# Inventory sum rule for the preferential-sputtering transient

## 1. Question and conventions

**Target.** Model Ag–Pd solid held at 500 K, initially uniform, with Ag atomic fraction $c_b =$ 0.5. A = Ag, B = Pd.

**Coordinates.**
- $F$: ion fluence, ions per area.
- $z$: depth below the original surface, fixed in the undisturbed bulk.
- $h(F)$: eroded depth.
- $x = z - h(F)$: depth below the present surface.
- $c(x,F)$: atomic fraction of Ag.

**Emission.** $Y_A$ and $Y_B$ are atoms lost per incident ion, and $Y_{tot} = Y_A + Y_B$.

**Premises.**
1. The atomic density $N$ is the same at every depth and composition.
2. No projectile atoms stay in the target.
3. Atoms leave through the surface, every loss is counted in $Y_A$ or $Y_B$, and none return.
4. The problem is laterally uniform.
5. Deep material keeps the composition $c_b$.

**Quantity wanted.** The Ag deficit per area of the altered zone,

$$D(F) = N\int_0^\infty \left[c_b - c(x,F)\right]dx .$$

$D>0$ means that the zone is short of Ag. The ratio $D/N$ is a length: the thickness of pure Ag, at density $N$, that is missing.

**Emission record.** Ions keep a layer $0<x<w$ uniformly mixed at composition $c(F)$; below it lies bulk. The partial yields are

$$Y_A = y_A\,c,\qquad Y_B = y_B\,(1-c).$$

Assumed model parameters: $N =$ 6 × 10²² cm$^{-3}$, $w =$ 4 nm, $y_A =$ 4, $y_B =$ 2. All results below that use them belong to the model. Section 5 derives the record

$$c(F) = c_\infty + (c_b-c_\infty)\,e^{-F/F_0},$$

$$m=(1-c_b)y_A+c_b y_B,\qquad c_\infty=\frac{c_b y_B}{m},\qquad F_0=\frac{Nw}{m}.$$

Here $c_\infty =$ 0.333 and $F_0 =$ 8.00 × 10¹⁵ cm$^{-2}$.

**Task.** Find $D$ from the emission record at $F =$ 10¹⁷ cm$^{-2}$.

## 2. Attempt: WRONG

> **This attempt is wrong. Its answer must not be used.**
>
> Take a slab $0<x<L$ that contains the altered layer. At the start it holds $N c_b L$ Ag atoms per area. At fluence $F$ it holds $N\int_0^L c\,dx$.
>
> Ag leaves by emission, so the loss equals the integrated Ag yield:
>
> $$\int_0^F Y_A\,dF' = N\int_0^L (c_b-c)\,dx = D \qquad\text{(wrong)}$$
>
> Insert the record:
>
> $$\int_0^F Y_A\,dF' = y_A c_\infty F + y_A(c_b-c_\infty)F_0\left(1-e^{-F/F_0}\right).$$
>
> Wrong answer: $D =$ 1.39 × 10¹⁷ cm$^{-2}$, or $D/N =$ 23.1 nm.

The integral of $Y_A$ is evaluated correctly. Its identification with $D$ is the error.

## 3. Symptom

**More Ag missing than the layer can hold.** Since $c\ge 0$, a mixed layer of thickness $w$ obeys

$$\frac{D}{N} = w\,(c_b-c) \le c_b w .$$

The bound is 2 nm. The attempt claims 23.1 nm.

**No saturation.** As $F\to\infty$ the record gives $Y_A\to y_A c_\infty>0$. The claimed deficit then grows linearly without limit, while the true one stays below $N c_b w$.

**A deficit without preference.** Set $y_A=y_B=y$. Then $c_\infty=c_b$, the composition never changes, and $D=0$. The attempt returns $c_b\,yF$.

## 4. The faulty line

The faulty line is

$$\int_0^F Y_A\,dF' = N\int_0^L (c_b-c)\,dx .$$

It compares the contents of two different pieces of the target:
- at the start, $0<x<L$ is the material at $0<z<L$;
- at fluence $F$, $0<x<L$ is the region $h<z<h+L$.

As the surface recedes, the slab takes in bulk material at its lower face. This material brings Ag. The attempt books the Ag that leaves and omits the Ag that enters.

## 5. Mended derivation

**Fix the lower face in the bulk.** Choose a plane $z=Z$ so deep that up to fluence $F$ no atom has crossed it and the composition there is still $c_b$. Count the atoms above it.

*All atoms.* The column has length $Z$ at the start and $Z-h$ at fluence $F$. With uniform $N$ and no implanted atoms,

$$\int_0^F Y_{tot}\,dF' = NZ-N(Z-h)=Nh. \tag{1}$$

*Ag atoms.*

$$\int_0^F Y_A\,dF' = N c_b Z - N\int_0^{Z-h} c\,dx .$$

Write $Z=h+(Z-h)$ in the first term:

$$\int_0^F Y_A\,dF' = N c_b h + N\int_0^{Z-h}(c_b-c)\,dx. \tag{2}$$

The integrand vanishes below the altered zone, so the last term is $D(F)$. Replace $Nh$ by (1):

$$\boxed{\int_0^F\left(Y_A-c_bY_{tot}\right)dF' = N\int_0^\infty\left[c_b-c(x,F)\right]dx} \tag{3}$$

No law of mixing entered. Cascade mixing, diffusion and segregation may all act, provided they conserve atoms and respect the premises. For a profile with an infinite tail, let $Z\to\infty$; the integral must converge and the Ag exchange across $Z$ must vanish in that limit.

**Rate form.** Differentiate (3):

$$Y_A-c_bY_{tot} = -N\frac{d}{dF}\int_0^\infty (c-c_b)\,dx. \tag{4}$$

In a steady state the right side is zero, so $Y_A=c_bY_{tot}$: the emitted flux has the bulk composition.

**Derivation of the record.** For the mixed layer, (4) becomes

$$Nw\frac{dc}{dF} = -(1-c_b)y_A c+c_b y_B(1-c) = -m\,(c-c_\infty).$$

With $c(0)=c_b$ this gives the exponential of section 1.

**Both sides of (3), separately.** On the emission side,

$$\int_0^F m(c-c_\infty)\,dF' = mF_0(c_b-c_\infty)\left(1-e^{-F/F_0}\right).$$

On the inventory side,

$$Nw\,[c_b-c(F)] = Nw(c_b-c_\infty)\left(1-e^{-F/F_0}\right).$$

They agree because $mF_0=Nw$.

**Corrected answer.** At $F =$ 10¹⁷ cm$^{-2}$, $D =$ 4.00 × 10¹⁵ cm$^{-2}$, or $D/N =$ 0.667 nm. This lies below the bound of section 3.

## 6. Size of the error

From (2), the raw integral exceeds the deficit by

$$\int_0^F Y_A\,dF'-D = c_b\int_0^F Y_{tot}\,dF' = c_b N h.$$

The error is the Ag content of the eroded thickness at bulk composition. For the mixed layer,

$$Nh=\frac{y_Ay_B}{m}F+(y_A-y_B)(c_b-c_\infty)F_0\left(1-e^{-F/F_0}\right).$$

All lengths in the table are amounts per area divided by $N$.

| $F$ (cm$^{-2}$) | Raw integral (nm) | Error $c_bh$ (nm) | Deficit $D/N$ (nm) | Raw / deficit |
|---|---|---|---|---|
| 10¹⁶ | 2.86 | 2.38 | 0.476 | 6.01 |
| 3 × 10¹⁶ | 7.53 | 6.88 | 0.651 | 11.6 |
| 10¹⁷ | 23.1 | 22.4 | 0.667 | 34.7 |

At the last fluence the attempt overstates the missing Ag by a factor of 34.7.

**A short exposure does not cure it.** For $F\to0$ both quantities are linear in $F$, and

$$\frac{\int_0^F Y_A\,dF'}{D}\;\to\;\frac{y_A}{(1-c_b)(y_A-y_B)} .$$

In the model this limit is 4, not 1.

The plot below shows the raw integral and the deficit of the mixed layer, both divided by $N$, against fluence for $c_b =$ 0.5, $w =$ 4 nm, $y_A =$ 4, $y_B =$ 2 and $N =$ 6 × 10²² cm$^{-3}$. At low fluence the two curves run parallel on the logarithmic axes, separated by the limiting factor of 4. At higher fluence the deficit levels off below the bound $c_bw$, while the raw integral crosses the bound and keeps rising.

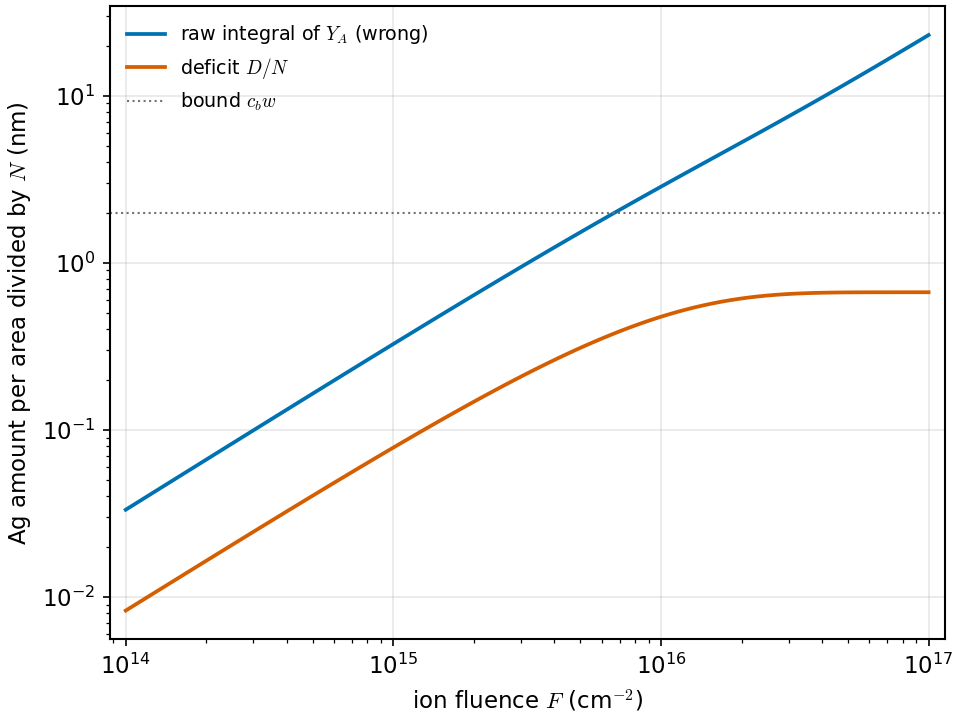

## 7. Second mechanism: diffusion

The same sum rule is now tested on a profile with a tail. Let the total yield $Y$ be constant, and let

$$Y_A=pY\,c(0,F),\qquad p>1,\qquad pc_b<1 .$$

The recession per unit fluence is $u=Y/N$. Interdiffusion has a constant coefficient $K$ per unit fluence. In the frame of the surface, material drifts towards $x=0$:

$$\frac{\partial c}{\partial F}=K\frac{\partial^2c}{\partial x^2}+u\frac{\partial c}{\partial x}.$$

The Ag arriving at the surface equals the Ag emitted:

$$K\frac{\partial c}{\partial x}+uc=puc\quad\text{at }x=0.$$

**Transform.** Put $\theta=c_b-c$, with $\theta=0$ at $F=0$, and take the Laplace transform in $F$ with variable $s>0$. The solution that decays with depth is $\hat\theta=\hat\theta_0e^{-qx}$, where

$$Kq^2-uq=s,\qquad q=\frac{u+\sqrt{u^2+4Ks}}{2K}.$$

The surface condition gives

$$\hat\theta_0=\frac{u(p-1)c_b}{s\,[Kq+u(p-1)]}.$$

**Emission side.** The excess yield is $Y_A-c_bY=Nu\,[(p-1)c_b-p\theta_0]$. Its running integral has the transform

$$\frac{Nu}{s}\left[\frac{(p-1)c_b}{s}-p\hat\theta_0\right]=\frac{N\hat\theta_0(Kq-u)}{s}=\frac{N\hat\theta_0}{q}.$$

The last step uses $q(Kq-u)=s$.

**Inventory side.** $N\int_0^\infty\hat\theta\,dx=N\hat\theta_0/q$.

The transforms agree for every $s>0$, so (3) holds at every fluence in this model too.

**Final deficit.** The steady profile is

$$c=c_b-c_b\left(1-\frac1p\right)e^{-ux/K},$$

and therefore

$$\frac{D_\infty}{N}=c_b\left(1-\frac1p\right)\frac Ku .$$

For an assumed preference $p =$ 1.5 and an assumed decay length $K/u =$ 10 nm, the final deficit is 1.67 nm. The mechanism sets the value of the deficit; the equality between emission and inventory is unchanged.

## 8. Consequences of the corrected balance

**Pd record.** Since $Y_B-(1-c_b)Y_{tot}=-(Y_A-c_bY_{tot})$, the excess emission of Ag is the shortfall of Pd. Either record, together with the total yield, gives $D$.

**Composition against eroded depth.** Let $\phi=Y_A/Y_{tot}$ be the Ag fraction of the emitted atoms. With $N\,dh=Y_{tot}\,dF$, (3) becomes

$$\int_0^h(\phi-c_b)\,dh'=\int_0^\infty(c_b-c)\,dx .$$

Here $N$ has dropped out. Subtracting $c_b$ from $\phi$ is the same correction as subtracting $c_bY_{tot}$ from $Y_A$.

**Non-uniform start.** If segregation has already changed the near-surface composition before bombardment, the initial Ag inventory gains $N\int_0^\infty[c(x,0)-c_b]\,dx$. The rule then reads

$$\int_0^F(Y_A-c_bY_{tot})\,dF'=N\int_0^\infty[c(x,0)-c(x,F)]\,dx .$$

For a uniform start, $c(x,0)=c_b$ and (3) returns.